**Comment 1: what is being compared.** A cell at field $E$ has the Weibull failure probability $1-\exp[-(t/\eta)^b]$ with scale life $\eta=h_0e^{-gE}$. The fields are independent Gaussian draws with mean $\bar E$ and standard deviation $s$. The array fails with its first cell. Its lifetime is the time at which the failure probability of an array of $N$ cells, averaged over the field draws, reaches $P$. The penalty factor $A$ is this lifetime divided by that of $N$ identical cells at $\bar E$.

**Comment 2: rescaling leaves two groups.** Write $E=\bar E+sz$ with $z$ standard normal, and set
$$u=\left(\frac{t}{h_0e^{-g\bar E}}\right)^b,\qquad \sigma=bgs,\qquad u_0=\frac{-\ln(1-P)}{N}.$$
The lifetime condition is $\langle\exp(-ue^{\sigma z})\rangle=e^{-u_0}$. Identical cells give $u=u_0$, so $A=(u/u_0)^{1/b}$. Hence $b\ln A$ depends on $\sigma$ and $u_0$ alone; $h_0$ drops out, and so does $\bar E$ at fixed $s$.

**Comment 3: why the slope appears once.** For $u_0\to0$ at fixed $\sigma$, the cell failure probability is linear in $u$, and its mean is
$$u\langle e^{\sigma z}\rangle=ue^{\sigma^2/2}.$$
Setting this equal to $u_0$ gives $u/u_0=e^{-\sigma^2/2}$. The exponent contains $b^2$, but converting probability to time takes the root $1/b$:
$$\boxed{A=e^{-\sigma^2/(2b)}=e^{-bg^2s^2/2}}$$
The weight $e^{\sigma z}$ moves the centre of the Gaussian to $z=\sigma$. The failures therefore come from cells centred on $\bar E+bgs^2$, not on $\bar E$.

**Comment 4: how low is low failure?** The next order of the mean failure probability is $-u^2e^{2\sigma^2}/2$. Equating the sum to $1-e^{-u_0}=u_0-u_0^2/2+\dots$ gives
$$A^b=e^{-\sigma^2/2}\left[1+\frac{u_0}{2}\left(e^{\sigma^2}-1\right)+O(u_0^2)\right].$$
At fixed $P$ the correction is $N_c/N$, with $N_c=-\tfrac12\ln(1-P)\,(e^{\sigma^2}-1)$. In the limit $N\to\infty$ the penalty no longer depends on array size.

**Comment 5: small spread at any failure level.** Let $x=\ln u$ and $G(x)=1-\exp(-e^x)$. Averaging over $z$ adds $\tfrac12\sigma^2G''$ to $G$. Since $G''/G'=1-e^x$, restoring the failure probability requires
$$b\ln A=-\frac{\sigma^2}{2}(1-u_0)+O(\sigma^4).$$
The leading penalty vanishes at $u_0=1$ and becomes a gain above it. At fixed $gs$ and $u_0$, small $b$ gives $\ln A\simeq-\tfrac12b(gs)^2(1-u_0)$, which tends to zero with $b$.

**Comment 6: large spread turns the square into a line.** A cell has failed when $ue^{\sigma z}>X$, where $X$ is a unit exponential variable with $\langle\ln X\rangle=-\gamma$ and $\gamma$ is Euler's constant. With $\Phi$ the normal distribution function, the mean failure probability at large $\sigma$ is $\Phi[(\ln u+\gamma)/\sigma]+O(\sigma^{-2})$. Define $z_q$ by $\Phi(-z_q)=1-e^{-u_0}$. Then, at fixed $u_0$,
$$\ln A=-gsz_q-\frac{\gamma+\ln u_0}{b}+O\!\left(\frac{1}{b\sigma}\right).$$
This also covers large $b$ at fixed $gs$, where $\ln A\to-gsz_q$: the field quantile sets the life.

For $u_0<1$, the crossover is estimated by letting the dominant cells of Comment 3 reach $ue^{\sigma z}=1$ at $z=\sigma$:
$$\sigma_x=\sqrt{2\ln(1/u_0)}.$$

**Comment 7: from thickness to field.** Let the thickness be $d=d_0(1+\delta z)$ at voltage $V$. To first order in $\delta$, the field is Gaussian with $s=\delta V/d_0$. At fixed $\delta$, the boxed law gives $\ln A\propto(V/d_0)^2$; at fixed absolute thickness spread, $\ln A\propto V^2/d_0^4$.

Keeping the quadratic term, $E=(V/d_0)(1-\delta z+\delta^2z^2)$, and referring to the new mean field gives, for $u_0\to0$ and $2\sigma\delta<1$ with $\sigma=bg\delta V/d_0$,
$$b\ln A=\tfrac12\ln(1-2\sigma\delta)-\frac{\sigma^2}{2(1-2\sigma\delta)}+\sigma\delta=-\frac{\sigma^2}{2}-\delta\sigma^3+O(\delta^2).$$
The two leading terms are equal at $\sigma=1/(2\delta)$.

**Comment 8: numbers for a model Ta₂O₅ stacked-cell array.** The thickness spread is 3 percent. Assumed parameters are $V=$ 1.5 V, $d_0=$ 10 nm, $g=$ 100 nm/V, $b=$ 2, $N=$ 10⁹ and $P=$ 1 percent. The results belong to this model.

| Quantity | Value |
|---|---|
| Field spread $s$ | 0.00450 V/nm |
| $\sigma$ | 0.900 |
| Penalty factor $A$ | 0.817 |
| Lifetime loss | 18.3 percent |
| $A$ with the $\delta\sigma^3$ term | 0.808 |
| $N_c$ | 0.00627 |
| Crossover $\sigma_x$ | 7.12 |
| Field spread at $\sigma_x$ | 0.0356 V/nm |
| Thickness spread for $A=1/e$, from the boxed law | 6.67 percent |

Here $N_c<1<N$ and $\sigma<\sigma_x$, so the model array lies on the quadratic, low-failure side of both crossovers.

The logarithmic penalty $b\ln A$ is plotted against $\sigma$ in its two limits, the boxed law and the large-spread line of Comment 6, with $N=$ 10⁹ and $P=$ 1 percent held fixed. The two curves come closest near $\sigma_x$; beyond it the boxed law falls ever further below the line, which is the valid limit at large $\sigma$. The model array, at $\sigma=$ 0.900, lies far to the left of this crossover, where the boxed law applies.

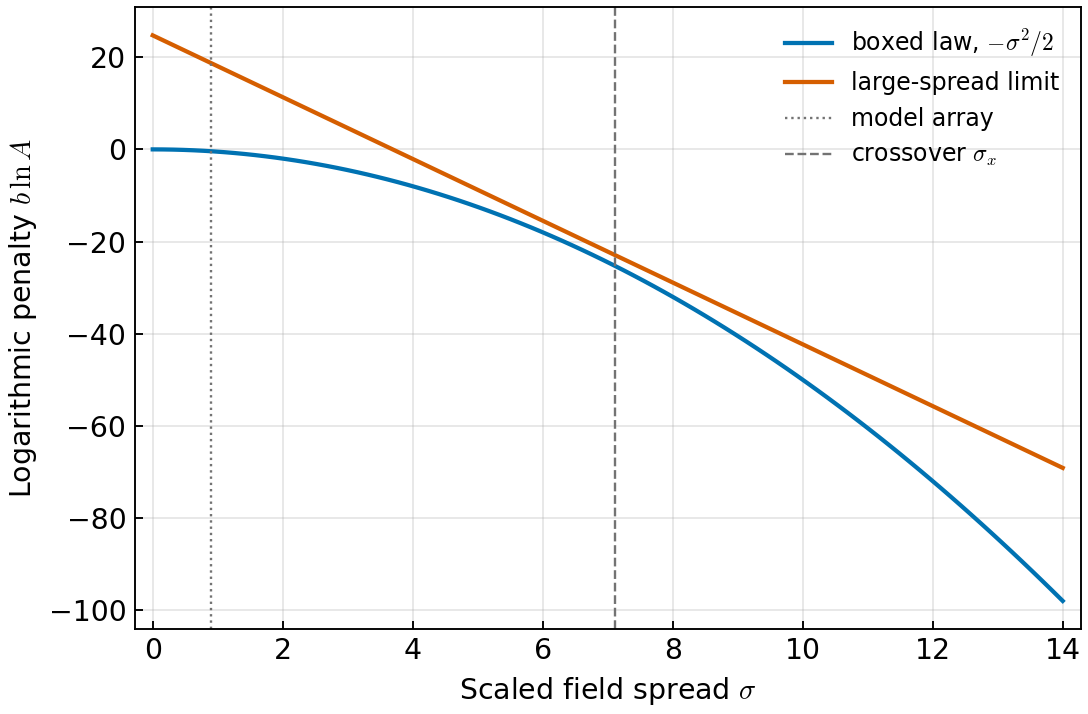

